# How a Co-W-P cap responds when the bath or the film changes

An electroless cobalt-tungsten-phosphorus cap with 8 at.% W and 10 at.% P grows on a metal line. The tungsten content is now raised to 12 at.%. Does the cap grow faster or slower, and by how much?

The question has no answer until it says what stays fixed. If the charge delivered to the film per second is fixed, growth slows. If the cobalt and phosphorus deposition rates are fixed, growth speeds up. Both answers follow from one thickness law, which also covers changes in phosphorus content, hydrogen evolution and a current that fades with time.

## The thickness law

**Premises.** The film is dense and contains Co, W and P alone, each counted in oxidation state zero. The sources are Co(II), W(VI) and P(I), the last as hypophosphite. The net reductions are

$$\mathrm{Co^{2+}+2e^-\to Co}$$

$$\mathrm{WO_4^{2-}+4H_2O+6e^-\to W+8OH^-}$$

$$\mathrm{H_2PO_2^-+e^-\to P+2OH^-}$$

A ligand on the cobalt ion leaves its electron count unchanged as long as the cobalt is Co(II).

**Current convention.** The symbol $i$ is the partial current density of these three reductions together, counted positive. Hydrogen evolution is not part of $i$. Neither is the oxidation of hypophosphite that supplies the electrons: that belongs to the anodic current.

**Derivation.** Let $r$ be the total number of moles of atoms deposited per unit area and time, and let $x_k$ be the atomic fraction of element $k$ in the deposit. Element $k$ then arrives at the rate $x_k r$. Adding the electrons taken up by the three elements gives

$$i = F\,r\,n,\qquad n = 2x_\mathrm{Co}+6x_\mathrm{W}+x_\mathrm{P}.$$

Here $n$ is the mean number of electrons per deposited atom. If one mole of atoms occupies the mean volume $V$, the surface advances at $v = rV$. Eliminating $r$ gives

$$\boxed{v=\frac{iV}{F\,(2x_\mathrm{Co}+6x_\mathrm{W}+x_\mathrm{P})}}$$

At constant composition the thickness is the time integral of this rate:

$$d=\frac{V}{Fn}\int_0^t i\,dt'.$$

Since $x_\mathrm{Co}=1-x_\mathrm{W}-x_\mathrm{P}$, the electron count can also be written

$$n = 2+4x_\mathrm{W}-x_\mathrm{P}.$$

Exchanging a cobalt atom for tungsten costs four more electrons. Exchanging it for phosphorus saves one.

## The baseline film

A change of composition also changes $V$. The model takes the volumes of the elements as additive,

$$V=x_\mathrm{Co}V_\mathrm{Co}+x_\mathrm{W}V_\mathrm{W}+x_\mathrm{P}V_\mathrm{P},$$

with assumed constant volumes $V_\mathrm{Co}$ = 6.5 cm³/mol, $V_\mathrm{W}$ = 9.5 cm³/mol and $V_\mathrm{P}$ = 7.5 cm³/mol. The rates below are therefore results of this model film.

The baseline has $x_\mathrm{Co}$ = 0.820, so $n$ = 2.22 and $V$ = 6.84 cm³/mol. At $i$ = 0.5 mA/cm² the law gives

$v$ = 0.160 nm/s,

and a cap of 10 nm takes 62.6 s.

## A formula for exchanging atoms

Replace a fraction $\delta$ of all atoms, formerly cobalt, by element $k$, with $i$ fixed. Define the changes per exchanged atom as

$$a_k=V_k-V_\mathrm{Co},\qquad b_k=z_k-2,$$

where $z_k$ is the electron count of the reduction, six for tungsten and one for phosphorus. The volume becomes $V+a_k\delta$ and the electron count becomes $n+b_k\delta$. The new rate $v'$ satisfies

$$\frac{v'}{v}=\frac{1+a_k\delta/V}{1+b_k\delta/n}.$$

Subtracting one from both sides gives

$$\frac{v'}{v}-1=\frac{\delta\,(a_k/V-b_k/n)}{1+b_k\delta/n}.$$

The denominator is the new electron count divided by the old one, so it is positive. For $\delta>0$ the sign of the response is the sign of $a_k/V-b_k/n$: the relative gain in volume competes with the relative gain in charge demand.

## Change 1: more tungsten at fixed current

Tungsten rises from 8 to 12 at.% at the expense of cobalt. The phosphorus content and $i$ stay fixed.

**Reasoning.** Of all atoms, 4 % change from cobalt to tungsten. Each needs four extra electrons, so the demand rises from 2.22 to 2.38 electrons per atom. With a fixed supply of electrons, fewer atoms arrive per second. The tungsten atoms are larger in the model, which recovers part of the loss. The electron demand rises by 7.2 % and the volume by 1.8 %, so the cap must grow more slowly.

**Calculation.** With $a_\mathrm{W}=V_\mathrm{W}-V_\mathrm{Co}$ and $b_\mathrm{W}=z_\mathrm{W}-2$, the exchange formula gives

$v'/v$ = 0.949.

The rate falls by 5.09 %, to 0.152 nm/s. To restore the old rate at the new composition, $i$ would have to rise by 5.36 %.

**Does the sign depend on the assumed tungsten volume?** Growth would speed up if $n a_\mathrm{W}>b_\mathrm{W}V$, where $b_\mathrm{W}$ equals four. Insert $n=2+4x_\mathrm{W}-x_\mathrm{P}$ and $V=V_\mathrm{Co}+x_\mathrm{W}a_\mathrm{W}+x_\mathrm{P}a_\mathrm{P}$. The terms $4x_\mathrm{W}a_\mathrm{W}$ cancel, and the condition becomes

$$V_\mathrm{W}>V_\mathrm{Co}+\frac{b_\mathrm{W}(V_\mathrm{Co}+x_\mathrm{P}a_\mathrm{P})}{2-x_\mathrm{P}}.$$

With the other model values kept, the threshold is 20.4 cm³/mol. The assumed $V_\mathrm{W}$ lies below it, so growth slows. The threshold does not contain $x_\mathrm{W}$: at fixed phosphorus content, the sign is the same at every tungsten content.

## Change 2: more phosphorus at fixed current

Phosphorus rises from 10 to 14 at.% at the expense of cobalt. Tungsten stays at 8 at.%, and $i$ is fixed.

**Reasoning.** Each exchange saves one electron, so the same current deposits more atoms. In the model, phosphorus also occupies more volume than cobalt. Both effects push the rate up. There is no competition here, but the saving is one electron per exchange, against the four extra electrons that tungsten demands.

**Calculation.** With $a_\mathrm{P}=V_\mathrm{P}-V_\mathrm{Co}$ and $b_\mathrm{P}=z_\mathrm{P}-2$,

$v'/v$ = 1.02.

The rate rises by 2.43 %. The exchanged fraction is the same as in Change 1, and the response is smaller in magnitude and opposite in sign.

## Change 3: more tungsten with the other rates fixed

The tungsten content again rises to 12 at.%, but now the deposition rates of cobalt and phosphorus stay at their baseline values. The tungsten partial current is increased until the new content is reached, so $i$ is free to rise.

**Reasoning.** No cobalt or phosphorus is lost. Extra tungsten adds volume to the same stream of other atoms, so the cap must grow faster. The current must rise as well, because each extra atom requires six electrons.

**Calculation.** Let $\varepsilon$ be the number of extra tungsten atoms per atom of the baseline stream. The new tungsten fraction is

$$x_\mathrm{W}'=\frac{x_\mathrm{W}+\varepsilon}{1+\varepsilon}
\quad\Rightarrow\quad
\varepsilon=\frac{x_\mathrm{W}'-x_\mathrm{W}}{1-x_\mathrm{W}'}.$$

The added volume and charge give

$$\frac{v'}{v}=1+\frac{\varepsilon V_\mathrm{W}}{V},\qquad
\frac{i'}{i}=1+\frac{6\varepsilon}{n}.$$

Here $\varepsilon$ = 0.0455. The growth rate rises by 6.31 %, while $i$ rises by 12.3 %. The current grows by the larger percentage because the new film needs more charge per unit volume.

This resolves the opening question. In Change 1 the extra tungsten draws its electrons from a fixed supply, and the cobalt deposition rate falls by 11.3 %. In Change 3 the supply expands, and cobalt keeps its rate. The tungsten content after the change is the same, yet the thickness responses have opposite signs.

How does the growth rate respond as the tungsten content is raised further and further? The plot shows $v'/v$ against the new content $x_\mathrm{W}'$, starting from the baseline film with 8 at.% W and 10 at.% P, once with $i$ and the phosphorus content fixed and once with the cobalt and phosphorus deposition rates fixed. The two curves leave the baseline in opposite directions and keep moving apart over the whole range shown.

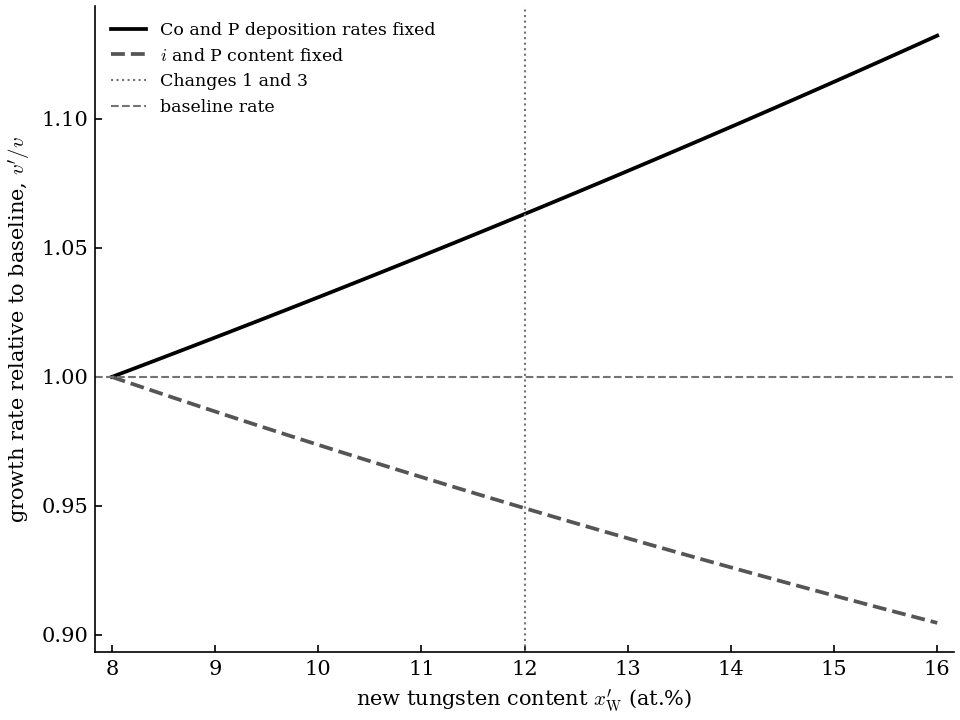

## Change 4: more hydrogen evolution

Let a fraction $h$ of the total cathodic current density $i_\mathrm{c}$ produce hydrogen. The rest deposits the film:

$$i=(1-h)\,i_\mathrm{c}.$$

The fraction rises from 30 % to 40 %, at fixed $i_\mathrm{c}$ and fixed film composition. The baseline value of $i$ is unchanged, so $i_\mathrm{c}$ = 0.714 mA/cm².

**Reasoning.** Electrons that form hydrogen add no thickness. The film's share of the cathodic current drops from 70 % to 60 %. The loss must be judged against the film's former share, so the percentage loss in growth exceeds the increase of $h$ in percentage points.

**Calculation.** Neither $V$ nor $n$ changes, and therefore

$$\frac{v'}{v}=\frac{1-h'}{1-h}.$$

The ratio is 0.857, a fall of 14.3 %. The assumed atomic volumes cancel from this ratio.

If no external current flows and the surface is uniform, the anodic current density equals $i_\mathrm{c}$. Fixing $i_\mathrm{c}$ then means fixing the rate at which the reductant releases electrons. Using that whole rate in the thickness law would overestimate the baseline growth by the factor $1/(1-h)$ = 1.43.

## Change 5: a current that fades

The current density now starts at its baseline value $i_0$ and decays as $i=i_0e^{-t/\tau}$, with an assumed time constant $\tau$ = 300 s. The composition stays constant. The process is stopped at the baseline time $t_0$ = 62.6 s.

**Reasoning.** Less charge passes, so the cap is thinner. If the current kept its initial downward slope, it would lose the fraction $t_0/\tau$ by the end, and half that fraction on average. This estimate gives a thickness loss of 10.4 %. The exponential flattens as it falls, so the actual loss is smaller.

**Calculation.** The thickness integral gives

$$\frac{d}{d_0}=\frac{\tau}{t_0}\left(1-e^{-t_0/\tau}\right).$$

The ratio is 0.903. The cap reaches 9.03 nm instead of 10 nm, a loss of 9.75 %.

To reach the full thickness, the run must deliver the baseline charge. Setting $\tau(1-e^{-t/\tau})=t_0$ gives

$$t=-\tau\ln\left(1-\frac{t_0}{\tau}\right),\qquad t_0<\tau.$$

The required time is 70.2 s.

## Change 6: two changes that cancel

Tungsten rises to 12 at.% as in Change 1, at fixed $i$. How much cobalt must also be exchanged for phosphorus to keep the growth rate unchanged?

**Reasoning.** Counting electrons alone, four phosphorus exchanges would offset one tungsten exchange. In the model both exchanges also add volume. This reduces the loss caused by tungsten and increases the gain caused by phosphorus, so fewer than four phosphorus exchanges suffice.

**Calculation.** The rate is unchanged if $V/n$ is unchanged:

$$\frac{V+a_\mathrm{W}\delta_\mathrm{W}+a_\mathrm{P}\delta_\mathrm{P}}
{n+b_\mathrm{W}\delta_\mathrm{W}-\delta_\mathrm{P}}=\frac{V}{n}.$$

Cross-multiplication removes the product $nV$ and leaves

$$\frac{\delta_\mathrm{P}}{\delta_\mathrm{W}}=
\frac{b_\mathrm{W}V-n a_\mathrm{W}}{V+n a_\mathrm{P}}.$$

The ratio is 2.28. Phosphorus must rise to 19.1 at.%, which leaves 68.9 at.% cobalt. The current density cancels, so the same compensation holds at any $i$.

## The responses side by side

| Change | Held fixed | Result relative to baseline |
|---|---|---|
| W replaces Co | $i$, P content | rate × 0.949 |
| P replaces Co | $i$, W content | rate × 1.02 |
| W is added | Co and P deposition rates | rate × 1.06 |
| Hydrogen fraction rises | total cathodic current, composition | rate × 0.857 |
| Current decays | initial current, run time, composition | thickness × 0.903 |
| W and P replace Co together | $i$ and $V/n$ | rate unchanged |

Each prediction follows the same order. First state which current or deposition rate is fixed. Then count the electrons per atom and the volume per atom. If $i$ is fixed, the change in $V/n$ decides the response; if $i$ changes too, the product $iV/n$ decides it.